SATURATION OF THE DIPOLE SHIFT FOR A FINITE ALUMINIUM DOSE

CONVENTIONS AND PREMISES

From gate to substrate, the stack consists of a metal gate, an HfO₂ film of thickness L, a thin interface layer and silicon. Atomic-layer cycles bring an aluminium dose into the film. The symbols are:

M = total number of Al atoms per area
N = number of Al atoms per area on interface sites
S = number of interface sites per area
n = number of Al atoms per volume dissolved in the film
K = value of n at which half of the interface sites are filled
n₀ = number of sites per volume that Al can occupy in the film

The premises are:

(a) During an anneal at temperature T, Al exchanges freely between the film and the interface sites. The equilibrium distribution is then frozen in. No Al leaves these two places.
(b) Dissolved Al is spread evenly over the film, and L does not depend on the dose.
(c) A site holds at most one Al atom, and its energy does not depend on the occupation of other sites.
(d) The film is dilute, n ≪ n₀. Problem 8 removes this premise.
(e) Each occupied interface site carries the same dipole. Dissolved Al is charge-compensated where it sits and causes no voltage shift.

The elementary charge is e > 0, k is the Boltzmann constant, and ln is the natural logarithm. Gate voltage is measured relative to the substrate.

PROBLEM 1. FROM OCCUPIED SITES TO A VOLTAGE

An occupied interface site adds a charge +ze on its gate side and −ze on its substrate side. The two charges are a distance d apart along the interface normal, in a medium of relative permittivity ε. Treat the charges as two uniform sheets. Find the shift ΔV of the flat-band voltage.

Solution

Let x run from the gate to the substrate. The sheets carry the charges per area +zeN and −zeN. At flat band the silicon holds no space charge, so the field in it vanishes. The dipole layer is neutral as a whole. By Gauss's law it therefore adds no field outside the two sheets and no charge on the gate.

Between the sheets the added field points towards the substrate and has the value

E = zeN/(εε₀).

The added potential difference between gate and substrate is the integral of E over x:

φ(gate) − φ(substrate) = Ed.

The gate voltage at flat band must rise by this amount. Hence

ΔV = vN, with v = zed/(εε₀).   (1)

The shift is positive for the stated orientation. Exchanging the two sheets reverses its sign. Since N cannot exceed S, the largest shift is vS.

PROBLEM 2. EQUILIBRIUM BETWEEN FILM AND INTERFACE

An Al atom has the energy E_f on a film site and E_i on an interface site. Write ΔE = E_f − E_i. Minimise the free energy per area at fixed M, and find the relation between N and n.

Solution

Interface. The NA atoms on SA sites of an area A can be arranged in a binomial number of ways. Stirling's formula for large numbers gives the free energy per area

F_i = N E_i + kT [N ln(N/S) + (S − N) ln(1 − N/S)].

Film. The film holds u = M − N atoms per area on n₀L sites per area. The same counting gives

F_f = u E_f + kT [u ln(u/(n₀L)) + (n₀L − u) ln(1 − u/(n₀L))].

For u ≪ n₀L the last term in the bracket tends to −u, so that

F_f = u E_f + kT u [ln(u/(n₀L)) − 1].

Minimum. Differentiate F = F_i + F_f with respect to N, with du/dN = −1:

dF/dN = −ΔE + kT ln[N/(S − N)] − kT ln[(M − N)/(n₀L)].

The second derivative is

d²F/dN² = kT [1/N + 1/(S − N) + 1/(M − N)],

which is positive for 0 < N < min(M, S). The first derivative tends to −∞ at the lower end of this interval and to +∞ at the upper end. There is thus one stationary point inside the interval, and it is the minimum.

Setting dF/dN = 0 and using n = (M − N)/L gives

N/(S − N) = n/K, with K = n₀ exp(−ΔE/(kT)).   (2)

Solved for N, this is the Langmuir isotherm

N = S n/(n + K).   (3)

At n = K it gives N = S/2, which confirms the meaning of K. A larger ΔE means a smaller K, so the interface fills at a lower film concentration.

PROBLEM 3. THE FINITE DOSE

The concentration n is not imposed from outside. It follows from the dose. Eliminate n and find N as a function of M, S, K and L.

Solution

Conservation of Al reads

M = N + nL.   (4)

Insert n = (M − N)/L in equation (2) and clear the denominators:

(M − N)(S − N) = KLN.   (5)

Expansion gives the quadratic equation

N² − BN + MS = 0, with B = M + S + KL.

Its discriminant is

D = B² − 4MS = (M − S)² + 2KL(M + S) + (KL)².

Every term on the right is non-negative and the last is positive, so both roots are real and distinct.

To choose the root, let m = min(M, S) and consider the polynomial P(N) = (M − N)(S − N) − KLN. It is positive at N = 0, where P = MS. It is negative at N = m, where P = −KLm. Since P opens upwards, its smaller root lies between 0 and m, and its larger root lies above m. The larger root would place more atoms at the interface than there are atoms or sites. The physical solution is

N = [B − √(B² − 4MS)]/2.   (6)

Multiplying numerator and denominator by B + √D gives the equivalent form

N = 2MS/(B + √D).   (7)

With equation (1), the dipole shift is

ΔV = (v/2)[B − √(B² − 4MS)].   (8)

Equation (6) does not change when M and S are exchanged. Atoms and sites enter the balance as two partners that form pairs, and KL measures how strongly the film holds atoms back.

PROBLEM 4. THE LIMITS OF SMALL AND LARGE DOSE

Find the leading behaviour of N (a) for M → 0, (b) for M → ∞, and (c) for KL → 0 at fixed M and S.

Solution

(a) For M → 0, both B and √D tend to S + KL. Equation (7) gives

N → MS/(S + KL).   (9)

The shift is linear in the dose. The fraction S/(S + KL) of the added atoms goes to the interface, and the remaining fraction KL/(S + KL) dissolves in the film.

(b) Equation (5) can be written as

S − N = KLN/(M − N).

Since N stays below S, the right side tends to zero for M → ∞, and N tends to S. Inserting N → S on the right gives the approach to saturation:

S − N → KLS/M.   (10)

The number of empty sites falls as the inverse of the dose. The shift tends to vS, which contains neither K nor L.

(c) For KL → 0, B = M + S and √D = |M − S|. Hence

N → min(M, S).

Every atom finds a site until the sites are used up. The curve then has a sharp corner at M = S.

PROBLEM 5. THE SHAPE BETWEEN THE LIMITS

(a) Show that N rises with M and that its slope falls. (b) Find the dose M_c at which the initial straight line meets the saturation value, and the occupation there. (c) Find the dose needed for a chosen occupied fraction f = N/S. (d) Find how N responds to KL.

Solution

(a) Differentiate N² − BN + MS = 0 with respect to M, with dB/dM = 1:

(2N − B) dN/dM = N − S.

Equation (6) gives B − 2N = √D, so that

dN/dM = (S − N)/√D > 0.   (11)

For the second derivative, start from N = (B − √D)/2. With dD/dM = 2(B − 2S) and d²D/dM² = 2,

d²N/dM² = −[D − (B − 2S)²]/(2D^(3/2)).

The bracket equals 4S(B − M − S) = 4SKL. Therefore

d²N/dM² = −2SKL/D^(3/2) < 0.   (12)

The curve is concave. It lies below its initial tangent, equation (9), for every M > 0, and it also lies below S.

(b) The tangent reaches S when MS/(S + KL) = S, which gives

M_c = S + KL.   (13)

At this dose B = 2M_c, and equation (6) becomes

N_c = M_c − √(M_c² − M_c S) = M_c − √(M_c KL).

With r = KL/S the occupied fraction is

N_c/S = 1 + r − √(r(1 + r)).   (14)

Its derivative with respect to r is 1 − (1 + 2r)/(2√(r(1 + r))). This is negative, because (1 + 2r)² = 1 + 4r(1 + r) exceeds 4r(1 + r). The fraction falls from 1 for r → 0 to 1/2 for r → ∞. At the corner dose, more than half of the sites are therefore filled.

(c) Equation (2) gives n = Kf/(1 − f), and equation (4) then gives

M = fS + KL f/(1 − f).   (15)

The first term is the dose on the interface. The second is the dose that the film holds in equilibrium with it.

(d) Differentiating the quadratic equation with respect to KL at fixed M and S gives

dN/d(KL) = −N/√D < 0.   (16)

A thicker film, or a larger K, leaves fewer atoms at the interface for the same dose.

PROBLEM 6. A FEW ALUMINIUM CYCLES IN AN HfO₂ FILM

A model HfO₂ film of thickness L = 2 nm receives one to six Al cycles and is annealed at T = 1200 K. The following parameters are assumed:

Al atoms per area and cycle: g = 10¹⁴ cm⁻²
interface sites: S = 4 × 10¹⁴ cm⁻²
half-filling concentration at T: K = 5 × 10²⁰ cm⁻³
film sites: n₀ = 2.5 × 10²² cm⁻³
charge number of the dipole: z = 0.2
charge separation: d = 0.2 nm
relative permittivity between the charges: ε = 6

Find the binding energy ΔE that belongs to K, the saturated shift, and the shift after each cycle. Identify the change from linear to saturated behaviour.

Solution

Equation (2) gives

ΔE = kT ln(n₀/K) = 0.405 eV.

The film enters the balance through

KL = 1.00 × 10¹⁴ cm⁻².

Equation (1) gives the saturated shift

vS = 0.483 V.

After j cycles the dose is M = jg. Equations (6) and (8) give:

1 cycle: N = 7.64 × 10¹³ cm⁻², N/S = 0.191, ΔV = 0.0922 V
2 cycles: N = 1.44 × 10¹⁴ cm⁻², N/S = 0.360, ΔV = 0.174 V
3 cycles: N = 2.00 × 10¹⁴ cm⁻², N/S = 0.500, ΔV = 0.241 V
4 cycles: N = 2.44 × 10¹⁴ cm⁻², N/S = 0.610, ΔV = 0.294 V
5 cycles: N = 2.76 × 10¹⁴ cm⁻², N/S = 0.691, ΔV = 0.333 V
6 cycles: N = 3.00 × 10¹⁴ cm⁻², N/S = 0.750, ΔV = 0.362 V

The initial slope from equation (9) is

vgS/(S + KL) = 0.0965 V per cycle.

The first cycle adds 0.0922 V, while the sixth adds 0.0285 V. The ratio of the sixth step to the first is 0.309.

The corner dose from equation (13) is M_c = 5.00 × 10¹⁴ cm⁻², which corresponds to 5 cycles. The sequence of one to six cycles thus reaches from the first part of the curve to beyond its corner. If the initial line were continued to six cycles, it would give 0.579 V, which exceeds the saturated shift vS. The finite number of sites rules this value out.

The dose M is varied in the plot of the shift ΔV from equation (8), with L = 2 nm, S = 4 × 10¹⁴ cm⁻², K = 5 × 10²⁰ cm⁻³ and the dipole parameters held fixed. The shift follows the initial line at small dose and lies furthest below the two limiting lines at the corner dose M_c. Beyond the corner it approaches vS only gradually.

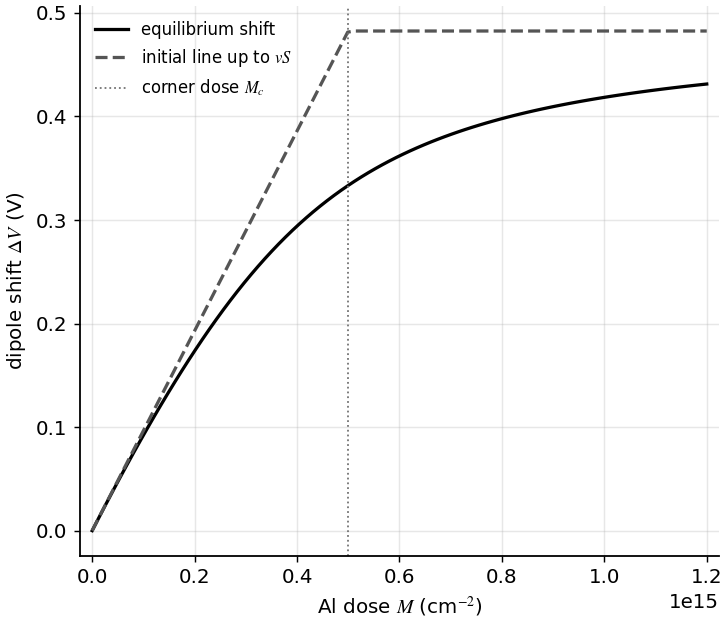

These voltages belong to the model with the assumed parameters.

PROBLEM 7. CHOICE OF DOSE AND FILM THICKNESS

Keep the model of Problem 6. (a) Find the number of cycles that gives 1/2 and 3/4 of the saturated shift. (b) Replace the film by one of thickness 4 nm, with the same K, and find the shift after four cycles. (c) Find the number of cycles that gives 3/4 of the saturated shift in the thicker film.

Solution

(a) By equation (1), the fraction of the saturated shift equals the occupied fraction f. Equation (15) gives

for f = 1/2: M = S/2 + KL, or 3 cycles,
for f = 3/4: M = 3S/4 + 3KL, or 6 cycles.

On going from f = 1/2 to f = 3/4, the interface takes up S/4 and the film takes up 2KL. The corresponding areal densities are 1.00 × 10¹⁴ cm⁻² and 2.00 × 10¹⁴ cm⁻². In this step the film absorbs more of the added aluminium than the interface does.

(b) The thicker film has KL = 2.00 × 10¹⁴ cm⁻². For four cycles, equation (6) gives

N = 2.00 × 10¹⁴ cm⁻² and ΔV = 0.241 V.

The thinner film gave 0.294 V for the same dose. The decrease has the sign required by equation (16). The saturated shift vS is the same for both films.

(c) With the larger KL, equation (15) gives 9 cycles for f = 3/4. The film concentration n = Kf/(1 − f) is the same in both films. The extra dose fills the extra film volume to this concentration.

PROBLEM 8. THE FINITE NUMBER OF FILM SITES

Drop premise (d) and use the full film free energy of Problem 2, with ΔE > 0. Find N and apply the result to six cycles in the film of Problem 6.

Solution

The derivative of the full film free energy with respect to u is E_f + kT ln[u/(n₀L − u)]. With κ = K/n₀ = exp(−ΔE/(kT)), the equilibrium condition becomes

(M − N)(S − N) = κN[n₀L − (M − N)].

Since κn₀L = KL, collecting powers of N gives

(1 − κ)N² − (B − κM)N + MS = 0.   (17)

Let Q(N) be the left side of this equation. As ΔE > 0, κ is below 1 and Q opens upwards. At N = 0 it equals MS > 0. At N = m = min(M, S) it equals −κm[n₀L − (M − m)], which is negative when the film has room for the M − m atoms left over. The smaller root then lies between 0 and m and is the physical one:

N′ = {B − κM − √[(B − κM)² − 4(1 − κ)MS]}/[2(1 − κ)].   (18)

For κ → 0 at fixed KL, this returns equation (6).

The direction of the change follows by inserting the dilute solution N in Q. By equation (5), the terms without κ cancel, and

Q(N) = κN(M − N) > 0.

Since Q is still positive at N, the smaller root N′ lies above N. Crowding in the film drives additional atoms to the interface.

For six cycles, the dilute solution fills the fraction

(M − N)/(n₀L) = 0.0600

of the film sites, and κ = 0.0200. Equation (18) gives

N′ = 3.04 × 10¹⁴ cm⁻² and ΔV = 0.366 V.

The dilute result was 0.362 V. The finite number of film sites raises the shift by 1.21 percent. After six cycles the model stack has reached 0.759 of its saturated shift of 0.483 V.